Quasi-ballistic contact resistance from coupled fluxes

A metal lying on a two-dimensional semiconductor collects electrons along the whole length of the overlap. Inside the overlap an electron can pass into the metal, be scattered backward, or reach the end of the sheet and return. We derive the resistance of such a contact by balancing the right-moving and left-moving electron fluxes against these three processes. At each stop marked "Predict", write down your answer before reading on.

1. Premises and conventions

The semiconductor is a strip of width W that runs along x. The channel lies at x < 0, the metal covers 0 ≤ x ≤ L_c, and the strip ends at x = L_c. "Right-moving" means toward larger x. The elementary charge is e > 0, Planck's constant is h = 2πħ, and Boltzmann's constant is k_B.

P1. Modes. At energy E the strip has N(E) transverse modes, each holding both spin directions. Valleys are counted in N and spin is not. In equilibrium N(E) is the same in the channel and under the metal.

P2. Reservoir and bias. The metal is a reservoir with one temperature T and one electrochemical potential μ_m along the whole contact. Its occupation is the Fermi function f₀(E) = 1/[1 + exp((E − μ_m)/(k_B T))]. The state is steady, and we work to first order in the bias.

P3. Two streams. At given x and E, all right-moving states share one occupation f₊ and all left-moving states share one occupation f₋. Probabilities add, without interference.

P4. Backscattering. An electron that advances a distance dx along the contact is scattered into an empty state of the opposite stream with probability dx/λ, keeping its energy. This defines the backscattering length λ.

P5. Transfer. Over the same distance the electron passes into an empty metal state of the same energy with probability dx/λ_c, and the same coefficient governs the reverse process. This defines the metal-transfer length λ_c. Both λ and λ_c are independent of position, energy and direction.

P6. Ends. The far end x = L_c reflects every electron that reaches it, without change of energy. The edge x = 0 adds no reflection of its own, so f₊ and f₋ are continuous there.

These premises set the range of validity. They place no condition on the ratios of the three lengths λ, λ_c and L_c.

2. The flux carried by a stream

Predict: Two modes are filled over the same small energy interval, and the electrons in one move twice as fast as those in the other. Which mode carries the larger flux?

They carry the same flux. For one spin direction, an interval dk of the wave number along x contains dk/(2π) states per unit length. The group velocity is v = (1/ħ) dE/dk, so this number equals dE/(hv). The flux is the density of electrons times their velocity, and v cancels: a filled interval carries dE/h electrons per unit time. The faster mode holds proportionally fewer electrons.

Multiplying by 2 for spin, by the number of modes and by the occupation gives the fluxes of the two streams,

F± = (2/h) ∫ N(E) f±(x, E) dE.   (1)

We define I = e(F₊ − F₋), which is positive when the net flow of electrons is to the right. At a given energy both streams carry the same factor 2N/h, so a balance of fluxes is a balance of occupations.

3. Balancing the two streams

Follow the right-moving stream across a slice from x to x + dx. By P4 it loses f₊(1 − f₋) dx/λ to the other stream and gains f₋(1 − f₊) dx/λ from it. The factors in parentheses are the probabilities that the final states are empty.

Predict: Do these Pauli factors make the balance nonlinear?

They do not, because the products cancel:

f₊(1 − f₋) − f₋(1 − f₊) = f₊ − f₋.

The net loss by backscattering is therefore (f₊ − f₋) dx/λ. The same cancellation applies to the exchange with the metal, where P5 gives the net loss (f₊ − f₀) dx/λ_c. Adding the two losses and dividing by dx,

df₊/dx = −(f₊ − f₋)/λ − (f₊ − f₀)/λ_c.   (2a)

Predict: Write the equation for f₋. What must change besides the exchange of the labels + and −?

The left-moving stream enters the slice at x + dx and leaves it at x. Its change along its own direction of travel is −(df₋/dx) dx, so the derivative changes sign:

−df₋/dx = −(f₋ − f₊)/λ − (f₋ − f₀)/λ_c.   (2b)

The choice f₊ = f₋ = f₀ solves both equations and gives I = 0, which is the equilibrium state.

4. From occupations to potentials

Raising the electrochemical potential of a Fermi function by a small amount eu changes the occupation by eu(−∂f₀/∂E), to first order. We therefore describe each stream by a potential u±, measured from the metal and defined by

f± = f₀ + e u± (−∂f₀/∂E).   (3)

With this convention electrons flow from high u to low u. The electrical voltage is −u and the conventional current is −I, so the two signs cancel in any resistance.

Insert (3) into (2a) and (2b). The function f₀ does not depend on x, and every remaining term contains the factor e(−∂f₀/∂E), which divides out:

du₊/dx = −(u₊ − u₋)/λ − u₊/λ_c,   (4a)

−du₋/dx = −(u₋ − u₊)/λ − u₋/λ_c.   (4b)

These are the coupled flux equations. At the far end, P6 turns the whole arriving stream into the departing one:

u₊(L_c) = u₋(L_c).   (5)

Predict: Does each energy need its own solution?

One solution serves all energies. By P5 the coefficients in (4a) and (4b) contain no E, and neither does (5). The drive is a second reservoir whose electrochemical potential lies eU above μ_m, and in the form (3) it has the same potential U at every energy. With a channel whose backscattering length is also independent of energy, the whole problem for u± is free of E.

We can then take u± out of the integral in (1). What remains is the thermally averaged number of spin-degenerate modes,

M = ∫ N(E) (−∂f₀/∂E) dE,   (6)

which tends to N(μ_m) as T → 0. The bias may also shift the band edge and so change N at first order. Since N multiplies f₊ − f₋, itself of first order, that change enters the current at second order and is dropped under P2. The current is

I = (2e²M/h)(u₊ − u₋) = (u₊ − u₋)/(2R₀),  where  R₀ = h/(4e²M).   (7)

To see what R₀ means, let one reservoir fill the right-moving stream to u₊ = U and another fill the left-moving stream to u₋ = 0, with no scattering between them. Then (7) gives U/I = 2R₀ = h/(2e²M). Thus R₀ is half the resistance of a ballistic strip between two reservoirs that absorb everything they receive.

5. Mean potential and current

Define the local potential of the sheet as the mean over the two streams,

V = (u₊ + u₋)/2.

Together with (7) this can be inverted:

u₊ = V + R₀I,  u₋ = V − R₀I.   (8)

Predict: Add (4a) and (4b). Which of the two lengths drops out, and why?

The length λ drops out, because backscattering moves electrons from one stream to the other and removes none from the sheet. The sum is

d(u₊ − u₋)/dx = −(u₊ + u₋)/λ_c.

Substituting u₊ − u₋ = 2R₀I and u₊ + u₋ = 2V gives

dI/dx = −V/(R₀λ_c).   (9)

This is conservation of charge: the current lost by the sheet is the current entering the metal, and it is proportional to the local potential difference between the two.

Predict: Now subtract (4b) from (4a). If there is no backscattering at all, is V constant along the contact?

It is not. The difference of the two equations is

d(u₊ + u₋)/dx = −2(u₊ − u₋)/λ − (u₊ − u₋)/λ_c,

and the same substitutions give

dV/dx = −R₀ (2/λ + 1/λ_c) I.   (10)

The term 2/λ carries a factor 2 because a backscattered electron is both removed from one stream and added to the other, which changes their difference twice. The term 1/λ_c survives as λ → ∞. It arises because the metal takes electrons from each stream in proportion to its occupation but feeds both streams equally. Exchange with the metal therefore relaxes the directed flow as well as draining the sheet.

6. Solving under the contact

Predict: Eliminate V between (9) and (10). On what length does the current decay, and is that length shorter or longer than λ_c?

Differentiate (9) and use (10) for dV/dx. The factor R₀ cancels:

d²I/dx² = (1/λ_c)(2/λ + 1/λ_c) I = q² I,

with

q² = 1/λ_c² + 2/(λ_c λ).   (11)

We take q as the positive root. Multiplying (11) by λ_c² gives

qλ_c = √(1 + 2λ_c/λ).   (12)

The decay length 1/q is thus shorter than λ_c for any finite λ. An electron that reverses direction spends part of its path going back over ground it has already covered, and so it enters the metal nearer to the edge.

The general solution for the current can be written about the far end as

I(x) = A sinh[q(L_c − x)] + B cosh[q(L_c − x)].

Predict: Which of the constants A and B does the reflecting end remove?

By (5) and (7) the current vanishes at x = L_c, so B = 0. Let I₀ = I(0) be the current that arrives from the channel. Then A = I₀/sinh(qL_c), and

I(x) = I₀ sinh[q(L_c − x)]/sinh(qL_c).   (13)

The potential follows from (9) in the form V = −R₀λ_c dI/dx:

V(x) = R₀ qλ_c I₀ cosh[q(L_c − x)]/sinh(qL_c).   (14)

As a check, integrate the current entering the metal per unit length, V/(R₀λ_c), from 0 to L_c. The integral of q cosh[q(L_c − x)] is sinh(qL_c), so the result is I₀. The metal collects all the current that crosses the edge.

Define the contact resistance as the mean potential at the edge, measured from the metal, divided by the current: R_c = V(0)/I₀. Setting x = 0 in (14) and using (12) and (7),

R_c = [h/(4e²M)] √(1 + 2λ_c/λ) coth(qL_c).   (15)

This is the result, with q given by (11). Its first factor is fixed by the number of modes, its second by the competition between backscattering and transfer, and its third by the finite length of the contact.

7. Why the mean potential defines the contact resistance

At the edge there are three potentials to choose from. By (8), the ratios u₊(0)/I₀, V(0)/I₀ and u₋(0)/I₀ equal R_c + R₀, R_c and R_c − R₀.

Predict: A channel joins two identical contacts. Which of these three ratios, counted twice, is the resistance that remains when the channel length goes to zero?

Let the channel occupy −L_ch ≤ x ≤ 0 and have an energy-independent backscattering length λ_ch, which may differ from λ. No metal covers it, so the terms in 1/λ_c are absent from (9) and (10). The current is then constant and equal to I₀, and the mean potential falls linearly:

V(−L_ch) − V(0) = 2R₀ (L_ch/λ_ch) I₀.

The second contact covers −L_ch − L_c ≤ x ≤ −L_ch, and its metal is at the potential U. It is the mirror image of the first. The mirror operation exchanges the two streams, which leaves V unchanged and reverses I. Its potentials must also be measured from its own metal, so V is replaced by V − U. The relation V(0) = R_c I₀ therefore becomes

V(−L_ch) − U = −R_c I₀.

By P6, V and I are continuous at both edges, so the three potential drops add:

U = [U − V(−L_ch)] + [V(−L_ch) − V(0)] + V(0).

Dividing by I₀ gives the resistance between the two metals,

U/I₀ = 2R_c + 2R₀ L_ch/λ_ch.   (16)

The second term vanishes with the channel length. The quantity R_c defined with the mean potential is thus half the intercept of the two-terminal resistance at L_ch = 0. It already contains the ballistic resistance of the strip, R₀ for each end, which must not be added a second time.

8. What the result implies

Predict: Can stronger transfer or a longer contact bring R_c below R₀?

Neither can. In (15) the square root is at least 1, and the hyperbolic cotangent exceeds 1 for any finite positive argument. Hence R_c > R₀, and R₀ is approached when λ_c/λ → 0 and qL_c → ∞ together. Lowering this floor requires more modes.

The excess over R₀ can be expressed through the electrons that come back. The extra flux entering the contact is proportional to u₊(0), and the extra flux returning is proportional to u₋(0). By (8) the returned fraction is

r = u₋(0)/u₊(0) = (R_c − R₀)/(R_c + R₀),

and solving for the resistance gives

R_c = R₀ (1 + r)/(1 − r).   (17)

Predict: Without backscattering, find r by following one electron into the contact and out again. Does (17) then agree with (15)?

The electron travels a distance L_c to the far end and the same distance back. By P5 it stays in the sheet over this path with probability r = exp(−2L_c/λ_c). Since [1 + exp(−2z)]/[1 − exp(−2z)] = coth z, equation (17) gives

R_c = R₀ coth(L_c/λ_c)  for λ → ∞.   (18)

The same expression follows from (15), because q → 1/λ_c and the square root tends to 1.

Predict: Now turn on backscattering at fixed λ_c and L_c. The square root in (15) rises, while the hyperbolic cotangent falls. Which change wins?

Use (12) to collect the whole dependence on λ in one function:

R_c = R₀ (λ_c/L_c) ψ(qL_c),  where  ψ(z) = z coth z.   (19)

Its derivative is

dψ/dz = (sinh 2z − 2z)/(2 sinh² z),

which is positive for z > 0 because sinh 2z > 2z. A shorter λ means a larger q, hence a larger ψ. Backscattering raises the contact resistance at every contact length.

Predict: Does λ appear in the leading term for a very short contact?

For small z the expansion is ψ(z) = 1 + z²/3 + O(z⁴). Inserting it into (19) and using (11),

R_c = R₀λ_c/L_c + (R₀L_c/3)(2/λ + 1/λ_c) + O(L_c³).   (20)

The leading term is independent of λ. For qL_c ≪ 1 the potential (14) is uniform to leading order, and the resistance is set by the transfer into the metal. The next term is one third of the series resistance that (10) assigns to the length L_c.

9. Relation to a resistive transmission line

Two material-like parameters can be read from (9) and (10). Define the specific contact resistivity ρ_c by setting the current per unit area into the metal, −(1/W) dI/dx, equal to V/ρ_c. Define the sheet resistance R_sh by setting the backscattering part of −dV/dx equal to R_sh I/W. Then

ρ_c = R₀Wλ_c,  R_sh = 2R₀W/λ.   (21)

By a resistive transmission line we mean a sheet of resistance R_sh joined to the metal through ρ_c, with no further source of potential drop. It obeys (9) unchanged and obeys (10) without the term 1/λ_c. The steps of section 6 carry over with q replaced by 1/L_T, where

L_T = √(ρ_c/R_sh) = √(λ_c λ/2).

The contact resistance of this line is

R_TL = R₀ (λ_c/L_c) ψ(L_c/L_T) = [√(R_sh ρ_c)/W] coth(L_c/L_T).   (22)

Predict: For a long contact, is the full resistance the plain sum of R₀ and R_TL?

It is their sum in quadrature. From (21), R_sh ρ_c/W² = R₀² (2λ_c/λ), and from (11), q² = 1/λ_c² + 1/L_T². Equation (15) can therefore be written

R_c = √(R₀² + R_sh ρ_c/W²) coth(qL_c).   (23)

As L_c → ∞ both hyperbolic cotangents tend to 1, leaving R_c² = R₀² + R_TL².

Predict: At finite L_c, is R_TL above or below R_c, and how far apart can they be?

Since q > 1/L_T and ψ is increasing, comparison of (19) with (22) gives R_c > R_TL. For an upper bound, write the ratio as

R_c/R_TL = qL_T coth(qL_c)/coth(L_c/L_T).

The hyperbolic cotangent is decreasing, so the quotient of the two cotangents is less than 1. Also (qL_T)² = 1 + L_T²/λ_c² = 1 + λ/(2λ_c). Together these give

1 < R_c/R_TL < √(1 + λ/(2λ_c)).   (24)

The resistive line is thus recovered at every contact length when λ/λ_c → 0, that is, when an electron is backscattered many times before it enters the metal. Equation (15) joins that diffusive limit to the ballistic limit (18).

10. Counting the modes

To evaluate R₀ we add one premise.

P7. Band. The conduction band has g_v separate, isotropic, parabolic valleys of effective mass m, with E = ħ²k²/(2m) measured from the band edge. The strip is wide enough for the transverse wave numbers to be counted as a continuum.

Predict: At fixed energy, does the number of modes grow as k or as k²?

It grows as k, because a mode is labelled by one transverse wave number. With periodic conditions across the width, the allowed values are spaced by 2π/W. Those between −k and k can propagate, which makes Wk/π modes per valley. For E > 0, therefore,

N(E) = g_v W √(2mE)/(πħ),

and N = 0 below the band edge. Put y = E/(k_B T) and η = μ_m/(k_B T). Equation (6) becomes

M = [g_v W √(2m k_B T)/(πħ)] ∫₀^∞ √y (−∂f₀/∂y) dy.

Integrate by parts. The boundary term √y f₀ vanishes at both limits, and the integral becomes (1/2) ∫₀^∞ y^(−1/2) f₀ dy. This equals (√π/2) Φ(η), where

Φ(η) = (1/√π) ∫₀^∞ y^(−1/2) dy/[1 + exp(y − η)]

is the normalized Fermi–Dirac integral of order −1/2. Hence

M = (g_v W/ħ) √(m k_B T/(2π)) Φ(η).   (25)

The value of η follows from the sheet density n. With spin and valleys included, the number of states per unit area below the energy E is 2g_v πk²/(2π)² = g_v mE/(πħ²). The density of states is thus the constant g_v m/(πħ²). Integrating it against f₀ gives n = n₀ ln[1 + exp(η)], so that

η = ln[exp(n/n₀) − 1],  where  n₀ = g_v m k_B T/(πħ²).   (26)

11. Numerical illustration: Sb on WS₂ with L_c = λ_c

Take a model of an antimony contact on a single layer of WS₂, with width W = 1 μm at T = 300 K. The antimony is the reservoir of P2. For the layer we assume g_v = 2 valleys, an effective mass of 0.3 times the free-electron mass, and a sheet density n = 10¹³ cm⁻². We also assume a metal-transfer length λ_c = 10 nm and a backscattering length λ = 15 nm. The contact length equals the transfer length, L_c = 10 nm. The resistances below rest on these assumed parameters and belong to the model, not to the real pair of materials.

Start with the modes. Equation (26) gives n₀ = 6.48 × 10¹² cm⁻² and η = 1.30, so the Fermi circle of each valley has the radius √(2mηk_B T)/ħ = 0.515 nm⁻¹. We assume that the valleys lie at the two inequivalent corners of a hexagonal Brillouin zone, a distance 4π/(3a) apart, and that the layer has the lattice constant of bulk 2H-WS₂, a = 3.153 Å (compiled value at 300 K, listed by arXiv:1605.07067). That distance is 13.3 nm⁻¹, more than ten times the diameter of a circle, so the Fermi circles are separate, in keeping with P7.

With Φ(η) = 1.16, equations (25) and (7) give

M = 296,  R₀ = 21.8 Ω.

From (21), the specific contact resistivity is ρ_c = 2.18 × 10⁻⁹ Ω cm² and the sheet resistance is R_sh = 2910 Ω per square. The decay length of the corresponding resistive line is L_T = 8.66 nm, while the full decay length from (11) is 1/q = 6.55 nm.

Predict: With L_c = λ_c, reduce (15) to a function of one number. Will R_c lie nearer to R₀ or to 2R₀?

Put s = √(1 + 2λ_c/λ). By (12), the condition L_c = λ_c makes qL_c equal to s, so

R_c = R₀ s coth s.

Here s = 1.53 and coth s = 1.10. Their product is 1.68, which puts R_c nearer to 2R₀:

R_c = 36.6 Ω,  or  R_c W = 36.6 Ω μm.

By (17), a fraction r = 0.253 of the extra flux that enters the contact returns to the channel. The resistive line (22), with the same ρ_c and R_sh, gives R_TL = 30.7 Ω. The ratio R_c/R_TL = 1.19 lies between 1 and the upper bound 1.32 set by (24).

Predict: Which would lower this resistance more, making the contact infinitely long or removing the backscattering?

An infinitely long contact replaces coth s by 1 and gives R₀s = 33.3 Ω, a reduction of 9.0 percent. Removing the backscattering at the original length gives, by (18), R₀ coth 1 = 28.6 Ω, a reduction of 22 percent. For this model contact, removing the backscattering gains more. Making both changes brings the resistance down to the floor R₀ = 21.8 Ω set by the number of modes.

The plot below shows the full resistance (15) against the contact length, together with the ballistic limit (18) and the resistive line (22), at fixed R₀ = 21.8 Ω and λ_c = 10 nm, with λ = 15 nm where backscattering is present. For short contacts all three curves approach R₀λ_c/L_c, the leading term of (20). For long contacts the full result levels off at 33.3 Ω, the sum in quadrature of the ballistic plateau R₀ and the resistive line's plateau of 25.2 Ω.

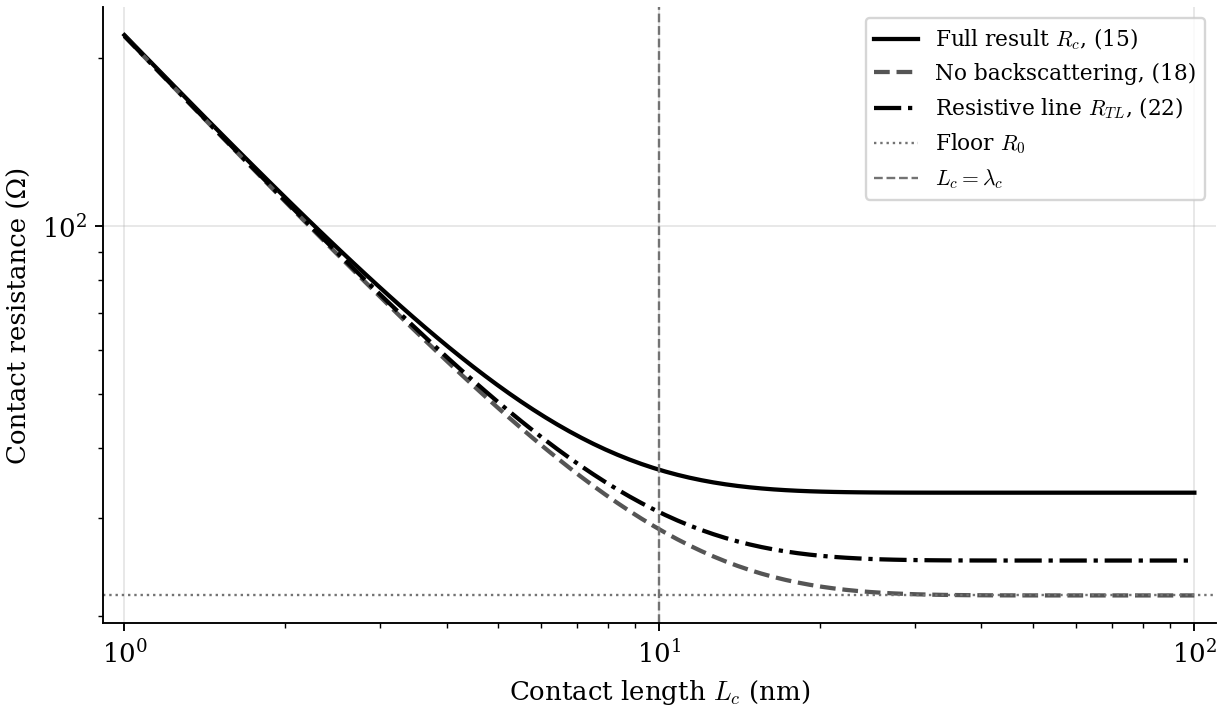

